Halogen atoms ejected while dangling bonds fill

A halogen molecule X₂ meets a silicon surface that carries one dangling bond per site. One atom of the molecule binds to an empty site. The other atom either binds to a second empty site or leaves as a free atom. The first outcome is dissociative adsorption of both atoms. The second is abstraction: the surface takes one atom and ejects its partner. This page counts the ejected atoms from the clean surface to the full one, with attention to the limit in which second atoms are hardly ever captured.

Model and conventions

θ is the fraction of sites that hold a halogen atom, and u = 1 − θ is the empty fraction. The clean surface has u = 1, the full surface u = 0.

An arriving X₂ gives one atom to an empty site with probability s·u, where 0 < s ≤ 1. If it does not, the whole molecule leaves and the surface is unchanged.

Once the first atom is bound, the second atom is captured with probability c·u, where 0 ≤ c ≤ 1. This is a conditional probability. With the remaining probability 1 − c·u the second atom is ejected.

Bound atoms stay where they are, and ejected atoms do not return. Both s and c are constants.

ε is the mean number of ejected atoms per surface site when a clean surface has been filled, taken for a surface with very many sites.

Result

ε = (2/c)·ln(1 + c) − 1   for 0 < c ≤ 1

ε → 1   for c → 0

The sticking factor s does not appear. In the limit c → 0, one atom is ejected for each atom that is bound.

Derivation 1: rate balance in the coverage

Step 1. Average change per molecule.
Let x be the number of X₂ molecules that have arrived per site. A molecule dissociates with probability s·u. Each dissociation binds one atom for certain and a second one with probability c·u, so the mean number of bound atoms is 1 + c·u. The mean number of ejected atoms is 1 − c·u. With E for the ejected atoms per site so far,

dθ/dx = s·u·(1 + c·u)
dE/dx = s·u·(1 − c·u)

Step 2. Confirm that the surface fills.
Since u = 1 − θ, the first equation reads du/dx = −s·u·(1 + c·u). Separation of variables gives

du/[u·(1 + c·u)] = −s dx

The left side is the differential of ln[u/(1 + c·u)]. With u = 1 at x = 0,

u/(1 + c·u) = exp(−s·x)/(1 + c)

and, solved for u,

u(x) = exp(−s·x)/[1 + c − c·exp(−s·x)]

This tends to 0 as x → ∞. The coverage therefore runs through all values from 0 towards 1, and the full surface is the limit of long exposure. The factor s enters through the product s·x: it stretches the exposure axis.

Step 3. Remove the exposure.
For u > 0 the two rates can be divided. The common factor s·u cancels:

dE/dθ = (1 − c·u)/(1 + c·u)

This is the number of atoms ejected per atom bound at the present coverage. It no longer contains s.

Step 4. Integrate.
Because 1 − c·u = 2 − (1 + c·u), the ratio splits into

(1 − c·u)/(1 + c·u) = 2/(1 + c·u) − 1

Filling from 0 to θ means that u falls from 1 to 1 − θ. With dθ = −du, the integral of this expression over the empty fraction from 1 − θ to 1 is

E(θ) = (2/c)·ln{(1 + c)/[1 + c·(1 − θ)]} − θ

At θ = 1 the denominator inside the logarithm is 1, and

ε = E(1) = (2/c)·ln(1 + c) − 1

Step 5. Take c to zero.
The ratio dE/dθ in step 3 tends to 1 at every coverage. Correspondingly E(θ) → 2θ − θ = θ. The one-to-one pairing of bound and ejected atoms thus holds throughout the filling as well as in the final total, and ε → 1.

Derivation 2: counting molecules on a finite set of sites

This route follows single dissociation events on M sites. It uses no rate equation and finds the mean count for each finite M before M is made large.

Step 1. Turn the question into a count of molecules.
Let A(n) be the mean number of dissociations still needed when n sites are empty. Molecules that leave intact change nothing, so they are not counted. While n > 0, the chance s·n/M of a dissociation per arrival is positive, and the next dissociation comes after a finite mean number of arrivals. The value of s sets this waiting time and has no influence on what happens at the dissociation.

Filling all M sites takes A(M) dissociations on average, which supply 2·A(M) atoms. M of them end up bound, and the rest are ejected. The mean number ejected per site is therefore

ε(M) = 2·A(M)/M − 1

Step 2. Write the recursion.
Start with n empty sites. The first atom takes one of them and leaves n − 1. The second atom meets the empty fraction (n − 1)/M and is captured with probability

p(n) = c·(n − 1)/M

After the event n − 2 sites are empty if it was captured, and n − 1 if it was ejected. Hence, for n ≥ 2,

A(n) = 1 + [1 − p(n)]·A(n − 1) + p(n)·A(n − 2)

with A(0) = 0 and A(1) = 1.

Step 3. Use differences.
Let D(n) = A(n) − A(n − 1), the mean number of extra dissociations that one more empty site costs. Subtracting A(n − 1) from both sides of the recursion leaves

D(n) = 1 − p(n)·D(n − 1),   D(1) = 1

Repeated insertion gives a finite sum:

D(n) = Σ (−c/M)^k · (n − 1)(n − 2)···(n − k),   k = 0 to n − 1

The product has k factors and equals 1 for k = 0.

Step 4. Add the differences.
A(M) is the sum of D(n) from n = 1 to M. For each k this requires the sum of the products (n − 1)···(n − k). They telescope, because

n(n − 1)···(n − k) − (n − 1)(n − 2)···(n − k − 1) = (k + 1)·(n − 1)···(n − k)

Summed over n from 1 to M, the left side reduces to M(M − 1)···(M − k), since the subtracted product vanishes at n = 1. Products with k ≥ n contain a zero factor, so they may be included in the sum without changing it. Dividing by M and collecting the powers of M,

A(M)/M = Σ (−c)^k · q(k)/(k + 1),   k = 0 to M − 1

q(k) = (1 − 1/M)(1 − 2/M)···(1 − k/M),   q(0) = 1

A two-site surface shows the count directly. The first molecule fills both sites with probability c/2; otherwise a second molecule is needed. So A(2) = 2 − c/2 and ε(2) = 1 − c/2. The sum gives the same, with q(1) = 1/2.

Step 5. Let the number of sites grow.
For fixed k, q(k) → 1 as M → ∞. To exchange this limit with the sum, note that the terms alternate in sign and that their magnitudes do not increase with k. Stopping before term k = K therefore leaves an error of at most c^K/(K + 1), whatever the value of M > K. The same bound applies to the series with q(k) = 1. Taking M → ∞ first and K → ∞ afterwards gives

A(M)/M → Σ (−c)^k/(k + 1) = ln(1 + c)/c,   k = 0 to ∞

The last equality is the logarithm series, valid for 0 < c ≤ 1. Insertion into step 1 yields

ε = (2/c)·ln(1 + c) − 1

Step 6. Take c to zero.
The same alternating sum, stopped after one or two terms, encloses the finite-surface count:

1 − c·(1 − 1/M) ≤ ε(M) ≤ 1

Both bounds tend to 1 as c → 0, for every M. At c = 0 each dissociation fills one site and ejects one atom, so M sites eject M atoms in every run. The limits of small c and of many sites can be taken in either order.

Reading the small-c limit

The logarithm series gives

ε = 1 − c + (2/3)·c² − …

and, since its terms alternate and decrease in magnitude after the first,

1 − c < ε < 1 − c + (2/3)·c²   for 0 < c ≤ 1

The coefficient of −c can be understood by counting captures. Let κ be the mean number of captured second atoms per site. The first atoms fill the other 1 − κ sites, so there are 1 − κ dissociations per site. Their second atoms number 1 − κ as well, of which κ are captured. This leaves

ε = 1 − 2κ

Each capture lowers the ejected count twice: its own atom stays on the surface, and the site it fills no longer needs a first atom from another molecule. At c = 0 each dissociation fills one site, so the empty fraction falls evenly from 1 to 0 as the dissociations proceed. Its average is 1/2, so to first order in c, κ = c/2 and ε = 1 − c.

ε, the mean number of ejected atoms per site, is plotted against the capture factor c for a surface with very many sites, together with the bounds 1 − c and 1 − c + (2/3)·c². The three curves run together towards 1 as c becomes small. They separate as c grows, and at c = 1 the full result is still 0.386, while the lower bound has reached 0.

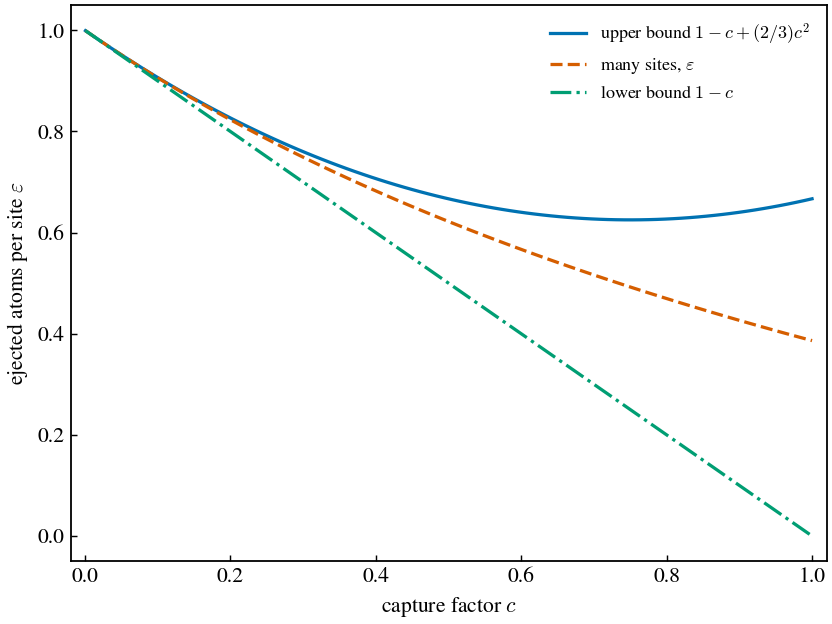

Two assumed capture factors show the approach to the limit. The finite surface has an assumed M = 20 sites.

Capture factor c = 0.1
  lower bound 1 − c: 0.900000
  many sites, ε: 0.906204
  upper bound 1 − c + (2/3)·c²: 0.906667
  finite surface, ε(M): 0.910359

Capture factor c = 0.01
  lower bound 1 − c: 0.990000
  many sites, ε: 0.990066
  upper bound 1 − c + (2/3)·c²: 0.990067
  finite surface, ε(M): 0.990557

To convert to an area, take a model silicon surface with an assumed density of 5 × 10¹⁴ dangling bonds per cm². For c = 0.01, filling it dissociates 4.975 × 10¹⁴ molecules per cm² and ejects 4.950 × 10¹⁴ atoms per cm². Twice the first number minus the second is the density of filled bonds.

What each route assumes

Both routes
- Each site holds one halogen atom, and all sites are equivalent.
- The capture probability depends on the empty fraction alone. The arrangement of empty sites around the first atom does not enter.
- Bound atoms do not desorb and are not removed by later molecules. Ejected atoms do not come back to the surface.
- c is the same at every coverage.

Derivation 1
- The surface has so many sites that θ is a smooth variable and follows its mean rate of change.
- The first and the second atom see the same θ, because one newly filled site changes it by a vanishing amount.
- s is constant and positive. Constancy is used in the exposure law u(x); the ratio dE/dθ needs s to be positive.

Derivation 2
- The number of sites is finite, and the next event depends on the present number of empty sites alone.
- The second atom sees the surface after the first atom has bound, which gives n − 1 in p(n).
- The result is a mean over many runs. The coverage in a single run may fluctuate.
- s must be positive while empty sites remain. It may vary with coverage, since the count of dissociations does not contain it.
- The logarithm appears when M → ∞. For finite M the finite sum of step 4 applies.